Reading a pseudopotential's edge from its large-q tail

Problem

A model wiring metal has ions of valence charge Z = 3. Each ion is described by a Heine-Abarenkov well:

V(r) = −A for r < R, V(r) = −ZC/r for r > R, with C = e²/(4πε₀).

Here 0 < A < ZC/R, so V jumps downward at R. The transform is V(q) = (4π/q) ∫₀^∞ rV(r) sin(qr) dr, with a factor e^(−ηr), η → 0⁺, for the Coulomb tail. Let ρ(q) be V(q) divided by the point-ion value −4πZC/q².

A calculation locates the third node of V(q), counted from q = 0, and evaluates ρ at twice the unrounded node. Its output, made for this exercise, is then rounded:

q₁ = 7.26 Å⁻¹, with |Δq| ≤ 0.005 Å⁻¹
ρ(2q₁) = −g, g = 0.483, with |Δg| ≤ 0.0005

Find R, A and the strength of the large-q tail, with error bounds.

Solution

1. Tail law. Let V be smooth and even in r inside R, and Coulombic outside. Integrating by parts repeatedly then leaves terms from R alone. If the first jump D is in the n-th derivative of V, the same derivative of rV jumps by RD. Each integration supplies a factor 1/q, so the leading oscillation has amplitude 4πR|D|/q^(n+2).

The well has n = 0 and D = A − ZC/R. Its full transform gives

ρ(q) = s cos(qR) + [A/(ZCq)] sin(qR), s = 1 − AR/(ZC).

Since R|D| = ZCs, s is the amplitude of ρ as q → ∞.

2. Node. Put x = q₁R. At a node,

tan x = −s x ZC/(AR).

The right side is negative and falls with x. Hence each interval from (k+½)π to (k+1)π, k = 0, 1, 2, …, holds one node, and there are no others. The third has x = 5π/2 + δ with 0 < δ < π/2. With t = tan δ, the node condition becomes A/(ZCq₁) = st. Inserting this in the definition of s gives

s = 1/(1 + xt), A = ZCq₁t/(1 + xt).

3. Second reading. Using the node condition at 2q₁,

ρ(2q₁) = s cos 2x − s cos²x = −s sin²x,

g = cos²δ/(1 + xt).

The right side falls steadily from 1 to 0 as δ grows from 0 to π/2, so g fixes δ uniquely. The root is δ = 0.1291, and R = x/q₁.

Errors

Define M = [t + x(1 + t²)]/(1 + xt). Differentiating ln g gives

|Δx| = |Δg|/[g(2t + M)].

To first order, the worst sign combinations give

|ΔR| ≤ |Δx|/q₁ + R|Δq|/q₁
|ΔA| ≤ A|Δq|/q₁ + ZCq₁|Δx|/(1 + xt)²
|Δs| ≤ sM|Δx|

Answer

R = 1.0996 ± 0.0008 Å
A = 19.99 ± 0.03 eV
s = 0.4911 ± 0.0005

The edge jump is D = −19.3 eV, and the leading tail is

V(q) ≈ 4πRD cos(qR)/q².

The node error enters R and A but cancels from s: the relative tail strength depends on g alone.

Step 1 gives the full ρ(q) and its leading tail s cos(qR), both plotted here for Z = 3, R = 1.0996 Å and A = 19.99 eV. The two differ strongly at small q and draw together as q grows, because the sine term falls off as 1/q. The full curve passes through both readings, the third node at q₁ and the value −g at 2q₁.

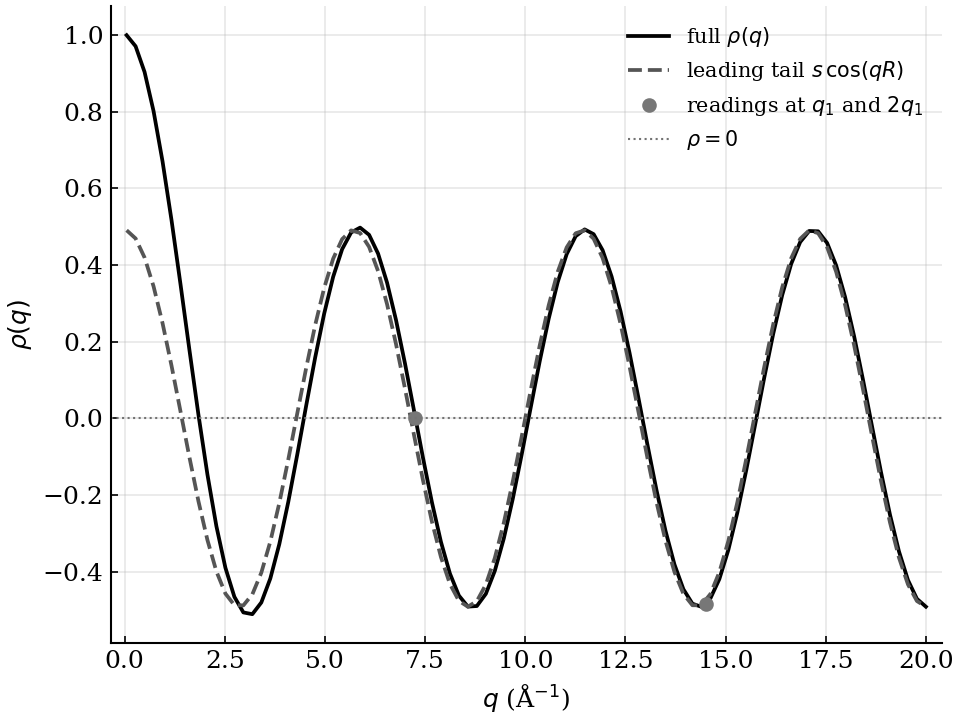

